# Void opening: which tension to test?

Model copper line under electromigration, one end blocked, no initial stress. I stopped the clock when the exact tension at the blocked end reached the opening stress. Neither stepped solution has opened a void yet, and the coarse one is far short. Yet the first marker of each sits on the black curve.

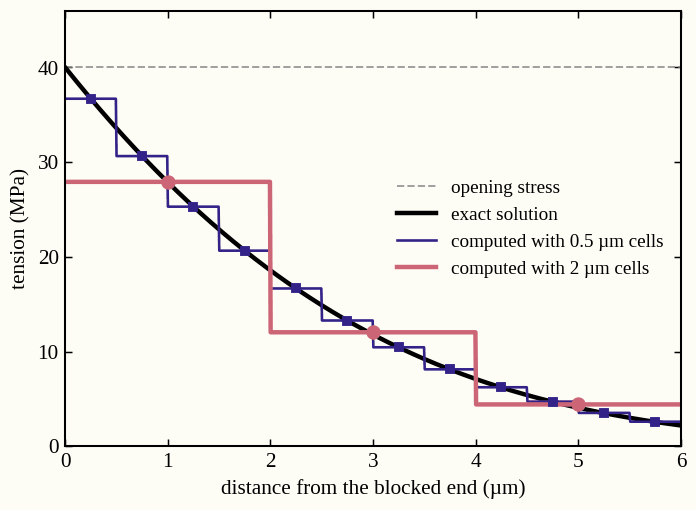

So the solver may be fine, and my opening test may be reading the wrong place. A cell's value belongs to its centre, half a cell inside the line. At the blocked end no atoms flow, so the stress gradient must balance the electron-driven force: the tension falls inwards at 13.6 MPa/µm.

Quick sum, from the first centre back to the end:

- 0.5 µm cells: $36.7 + 0.25\times13.6 = 40.1$ MPa. Almost exactly on the dashed line.
- 2 µm cells: add $1\times13.6$ to the first salmon plateau. Now it overshoots, by between 1 and 2 MPa.

The overshoot fits the bend in the black curve: it flattens inwards, so the end slope is too steep for a whole micrometre. That error grows as the distance squared, 16-fold for cells four times as wide.

Change to the code: test the extrapolated end tension, not the first cell. Keep the 0.5 µm cells; with 2 µm, the corrected test would open the void slightly early.